# Thermal threshold field of a side-cooled cylindrical cell: limits and scaling

## One dimensionless group

**Student:** Joule heating raises the conductivity, which raises the heating. But a hotter pillar also loses more heat. Why should there be a sharp threshold?

**Lecturer:** Because the loss is linear in the temperature rise and the heating is exponential. Take a cylinder of radius $R$ and length $L$, with constant thermal conductivity $\kappa$ and electrical conductivity

$$\sigma=\sigma_0e^{a(T-T_0)},\qquad a>0,$$

which has no explicit dependence on the field. The side wall is held at $T_0$. The end faces are equipotential electrodes that pass no heat, and we take $T$ to depend on position through the distance $r$ from the axis. At voltage $V$ the axial field $F=V/L$ is then uniform, and the steady heat balance is

$$\frac{\kappa}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)+\sigma_0F^2e^{a(T-T_0)}=0 .$$

We define the threshold as the largest field at which a steady state exists.

**Student:** That leaves five quantities to vary: $F$, $R$, $\kappa$, $\sigma_0$ and $a$.

**Lecturer:** They involve four independent units, the volt, metre, watt and kelvin, so by Buckingham's theorem they form one dimensionless group. With $x=r/R$ and $\theta=a(T-T_0)$,

$$\nabla^2\theta+\delta e^\theta=0,\qquad \delta=\frac{a\sigma_0F^2R^2}{\kappa},$$

where $\nabla^2\theta=\theta''+\theta'/x$, $\theta'(0)=0$ and $\theta(1)=0$. A threshold must be a particular value of $\delta$, so its field scales as $\sqrt{\kappa/(a\sigma_0)}/R$.

## The threshold

**Student:** Dimensions cannot tell you that such a value exists.

**Lecturer:** For that we solve the equation. Substitution shows that

$$\theta=\theta_0-2\ln(1+Bx^2),\qquad 8B=\delta e^{\theta_0},$$

is a solution for any axis value $\theta_0$. A solution regular on the axis is fixed by $\theta_0$, so this family contains them all. The wall condition gives $\theta_0=2\ln(1+B)$, and therefore

$$\delta=\frac{8B}{(1+B)^2}=2-2\left(\frac{1-B}{1+B}\right)^2 .$$

There are two steady states for $0<\delta<2$: a cold one with $B<1$ and a hot one with $B>1$. They merge in a fold at $\delta=2$, where $B=1$, and none exists beyond it. Hence

$$\boxed{F_{\rm th}=\frac1R\sqrt{\frac{2\kappa}{a\sigma_0}},\qquad \Delta T_{\rm th}=\frac{2\ln2}{a}}$$

where $\Delta T_{\rm th}$ is the critical temperature rise on the axis.

**Student:** Couldn't the cold state become unstable before it reaches the fold?

**Lecturer:** Give the material a constant heat capacity $C$ per volume and measure time $\tau$ in units of $CR^2/\kappa$. At fixed voltage a small radial disturbance $u(x)e^{\lambda\tau}$ obeys $\nabla^2u+\delta e^\theta u=\lambda u$, with $u(1)=0$. For $\lambda=0$ the differential equation has the regular solution

$$u_0=\frac{1-Bx^2}{1+Bx^2}.$$

By Sturm's oscillation theorem, the number of growing modes equals the number of zeros of $u_0$ in $0<x<1$. The zero lies at $x=B^{-1/2}$. The cold branch therefore has no growing mode right up to the fold, and the hot branch has one.

## Small and large currents

**Student:** How does the fold appear in the current–voltage curve?

**Lecturer:** Integrating $\sigma F$ over the cross-section gives the current, and the heat flux through the wall gives the power per unit length:

$$I=\pi R^2\sigma_0F(1+B),\qquad P=IF=\frac{8\pi\kappa}{a}\,\frac{B}{1+B}.$$

At threshold the conductance has doubled, and

$$I_{\rm th}=2\pi R\sqrt{\frac{2\kappa\sigma_0}{a}},\qquad P_{\rm th}=\frac{4\pi\kappa}{a}.$$

Halving the radius doubles the threshold field and halves the threshold current, leaving $P_{\rm th}$ and $\Delta T_{\rm th}$ unchanged.

Now put $f=F/F_{\rm th}$ and $i=I/I_{\rm th}$. Since $\delta=2f^2$, we have $f=2\sqrt B/(1+B)$ and $i=f(1+B)/2=\sqrt B$. All cells obeying our premises fall on one curve,

$$f=\frac{2i}{1+i^2}.$$

To expand it, define $s=\sqrt{1-f^2}$. With the upper sign for the cold branch,

$$i=\frac{1\mp s}{f},\qquad \theta_0=2\ln\frac{2}{1\pm s}.$$

Taylor expansion gives three regimes, each with its leading correction:

| Regime | Current $i$ | Axis rise $\theta_0$ |
|---|---|---|
| Cold, $f\ll1$ | $\frac f2\left(1+\frac{f^2}{4}\right)$ | $\frac{f^2}{2}+\frac{3f^4}{16}$ |
| Near the fold, $s\ll1$ | $1\mp s+\frac{s^2}{2}$ | $2\ln2\mp2s+s^2$ |
| Hot, $f\ll1$ | $\frac2f\left(1-\frac{f^2}{4}\right)$ | $2\ln\frac{4}{f^2}-\frac{f^2}{2}$ |

The ohmic asymptote $f=2i$ crosses the hot asymptote $f=2/i$ at $i=1$, so the crossover is the threshold itself. Beyond it the differential resistance is negative.

**Student:** Your last row has a large current at a small field. Where does that current flow?

**Lecturer:** In a filament. The current density is proportional to $(1+Bx^2)^{-2}$ and falls to a quarter of its axis value at $r=R/i$. As the current grows, this core narrows and the power saturates: $P\simeq2P_{\rm th}(1-i^{-2})$.

## Weak and strong wall cooling

**Student:** I object to the wall at $T_0$. If the pillar sits in silicon nitride, the heat needs a temperature drop to cross the nitride too.

**Lecturer:** Then surround it with an electrically insulating shell of thermal conductivity $\kappa_s$, held at $T_0$ at radius $R_s$, and add an interface resistance $r_b$ for unit area. Radial conduction through the shell gives a logarithmic temperature profile. The wall flux is thus $h[T(R)-T_0]$, with

$$\frac1h=r_b+\frac{R}{\kappa_s}\ln\frac{R_s}{R}.$$

This brings a second group, the Biot number $\beta=hR/\kappa$, and the wall condition becomes $-\theta'(1)=\beta\theta(1)$. The same family of profiles applies, and so does the expression for $P$ in terms of $B$. Now

$$\theta(1)=\frac{4B}{\beta(1+B)},\qquad \delta=\frac{8B}{(1+B)^2}\,e^{-\theta(1)} .$$

The derivative $d\ln\delta/dB$ has the sign of $1-B^2-4B/\beta$, so $\delta$ has a single maximum. There $\theta(1)=1-B_c$, and

$$B_c=\frac{\beta}{2+\sqrt{4+\beta^2}},\qquad \delta_c=\frac{8B_c\,e^{B_c-1}}{(1+B_c)^2}.$$

The threshold field is $F_c=F_{\rm th}\sqrt{\delta_c/2}$, and the critical axis rise is $\theta_0=1-B_c+2\ln(1+B_c)$. Because $e^{-\theta(1)}<1$, the boxed field is an upper bound on $F_c$.

**Student:** Does the $1/R$ law survive?

**Lecturer:** It survives for large $\beta$. Insert $B_c\simeq\beta/4$ for weak cooling and $B_c\simeq1-2/\beta$ for strong cooling:

| At threshold | $\beta\ll1$ | $\beta\gg1$ |
|---|---|---|
| $\delta_c$ | $\frac{2\beta}{e}\left(1-\frac\beta4\right)$ | $2\left(1-\frac2\beta\right)$ |
| $F_c$ | $\sqrt{\frac{2h}{e\,a\sigma_0R}}\left(1-\frac\beta8\right)$ | $F_{\rm th}\left(1-\frac1\beta\right)$ |
| $\theta_0$ | $1+\frac\beta4$ | $2\ln2-\frac{1}{\beta^2}$ |

For small $\beta$ the pillar is nearly isothermal, $\kappa$ drops out at leading order, and the field scales as $R^{-1/2}$ at fixed $h$. The leading terms $2\beta/e$ and $2$ cross at $\beta=e$, which defines a crossover radius $R_\times=e\kappa/h$.

We can also follow the exponent through the crossover. Since $\delta$ is stationary in $B$ at the maximum, its explicit dependence on $\beta$ gives $d\ln\delta_c/d\ln\beta=1-B_c$. At fixed $h$, therefore,

$$\frac{d\ln F_c}{d\ln R}=-\frac{1+B_c}{2}.$$

This runs from $-1/2$ to $-1$ and passes $-3/4$ at $\beta=8/3$.

## Strong and weak activation

**Student:** The exponential law is also an assumption. Would an Arrhenius conductivity still give a fold?

**Lecturer:** That depends on a third group. Return to the wall at $T_0$ and take an activation energy $E_a$, with Boltzmann's constant $k_B$:

$$\frac{\sigma}{\sigma_0}=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1T\right)\right]=\exp\frac{\theta}{1+\varepsilon\theta}\equiv g(\theta),$$

where $a=E_a/(k_BT_0^2)$ and $\varepsilon=k_BT_0/E_a$. For small $\varepsilon$, $g\simeq e^\theta(1-\varepsilon\theta^2)$. Let $\theta_*=2\ln[2/(1+x^2)]$ be the unperturbed critical profile, and write the shifted fold as $\theta=\theta_*+\varepsilon\theta_1$ and $\delta=2(1+c\varepsilon)$. At first order,

$$\nabla^2\theta_1+2e^{\theta_*}\theta_1=2e^{\theta_*}(\theta_*^2-c).$$

Multiply by $xu_0$, with $B=1$, and integrate from the axis to the wall. The left side vanishes by Green's identity, because $u_0$ solves the homogeneous equation and both $u_0$ and $\theta_1$ vanish at the wall. Substituting $v=2/(1+x^2)$ gives

$$c=\frac{\int_1^2 4(v-1)\ln^2v\,dv}{\int_1^2(v-1)\,dv}=16\ln2-10 .$$

The field varies as $\sqrt\delta$, so to first order the fold moves up to $F_{\rm th}[1+(8\ln2-5)\varepsilon]$.

**Student:** A first-order shift says nothing about large $\varepsilon$.

**Lecturer:** There we use an inequality. The mode with the largest $\lambda$ has a positive profile $u$ and obeys $\nabla^2u+\delta g'(\theta)u=\lambda u$. Multiply by $x\theta$, integrate, and use $\nabla^2\theta=-\delta g$:

$$\lambda\int_0^1u\,\theta\,x\,dx=\delta\int_0^1(\theta g'-g)\,u\,x\,dx .$$

Inside the pillar $\theta>0$, and $\theta g'/g=\theta/(1+\varepsilon\theta)^2\le1/(4\varepsilon)$. For $\varepsilon>1/4$ the right side is negative, so every steady state is stable and the zero eigenvalue of a fold cannot occur. A fold therefore requires $E_a\ge4k_BT_0$.

## Short and long cells

**Student:** You also insulated the electrodes. At what length would cooling through them compete?

**Lecturer:** Solve the opposite case: exponential conductivity, an insulated side and both electrodes at $T_0$. The current density $J=-\sigma\,d\phi/dz$ is now uniform along the axial coordinate $z$. Measure the potential $\phi$ from the hottest plane, where $\theta=\theta_m$. One integration of the heat balance gives $\kappa\,dT/dz=J\phi$, that is, $(\kappa/\sigma)\,dT=-\phi\,d\phi$. A second integration, out to an electrode at $\phi=\pm V/2$, gives

$$V^2=V_e^2\left(1-e^{-\theta_m}\right),\qquad V_e=\sqrt{\frac{8\kappa}{a\sigma_0}}=2RF_{\rm th}.$$

At small voltage $\theta_m\simeq(V/V_e)^2+\frac12(V/V_e)^4$, and $\theta_m$ diverges logarithmically as $V$ approaches $V_e$.

The limit $V_e$ is independent of length, whereas the side-cooled threshold voltage $LF_{\rm th}$ is proportional to it. The two cross at $L=2R$, or at $L_\times=V_e/F_c$ when the shell is included. In longer cells, side cooling by itself sustains a steady state to a higher voltage than end cooling by itself.

## Numbers for the pillar

**Student:** What does this give for a GeSe selector of radius 15 nm in Si₃N₄?

**Lecturer:** We represent it by a model at $T_0$ = 300 K with assumed parameters, so the results belong to that model and are not properties of the two materials. For the pillar assume $\kappa$ = 0.5 W/(m K), $\sigma_0$ = 10 S/m, $E_a$ = 0.4 eV and $L$ = 60 nm. For the nitride assume $\kappa_s$ = 1.5 W/(m K), $R_s$ = 60 nm and $r_b$ = 10⁻⁸ m² K/W.

Then $a$ = 0.0516 K⁻¹, $\varepsilon$ = 0.0646, $h$ = 4.19 × 10⁷ W/(m² K) and $\beta$ = 1.26. With the exponential law and insulated ends:

| At threshold | Wall at $T_0$ | Nitride shell |
|---|---|---|
| $\delta$ | 2 | 0.682 |
| Field (V/nm) | 0.0928 | 0.0542 |
| Voltage (V) | 5.57 | 3.25 |
| Axis rise (K) | 26.9 | 23.6 |
| Power per length (W/m) | 122 | 54.5 |
| Current (A) | 1.31 × 10⁻⁶ | 1.01 × 10⁻⁶ |

**Student:** So which side of each crossover is this pillar on?

**Lecturer:** Its Biot number is below $e$, on the weak-cooling side. Holding $h$ at this value, $R_\times$ = 32.4 nm, and the local exponent of field against radius is −0.644. The two-term weak-cooling formula gives $\delta_c$ = 0.634, against 0.682 from the closed form, while the two-term strong-cooling formula gives a negative value.

How does the threshold field pass from one limit to the other as the radius grows? The plot shows $F_c$ and its two leading asymptotes against $R$, with $h$ held at 4.19 × 10⁷ W/(m² K) and $\kappa$, $\sigma_0$ and $a$ as for the pillar. The closed form stays below both as it bends from $R^{-1/2}$ to $1/R$ around $R_\times$, and our radius of 15 nm lies within the bend, closer to the weak-cooling line.

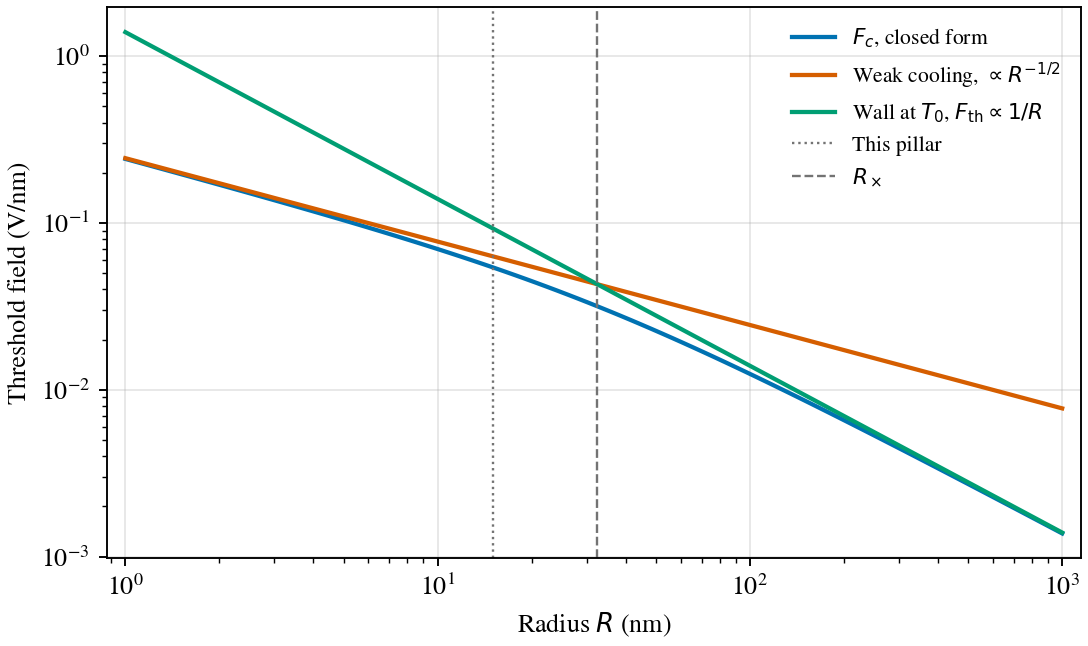

Its length exceeds $L_\times$ = 51.4 nm, which follows from $V_e$ = 2.78 V, so it lies on the long-cell side. Its activation energy is above the bound $4k_BT_0$ = 0.103 eV.

Taken separately, the first-order Arrhenius correction raises the boxed field by 3.52 %, and the shell lowers it by 41.6 %. For this model, the thermal resistance outside the pillar is the larger of the two corrections.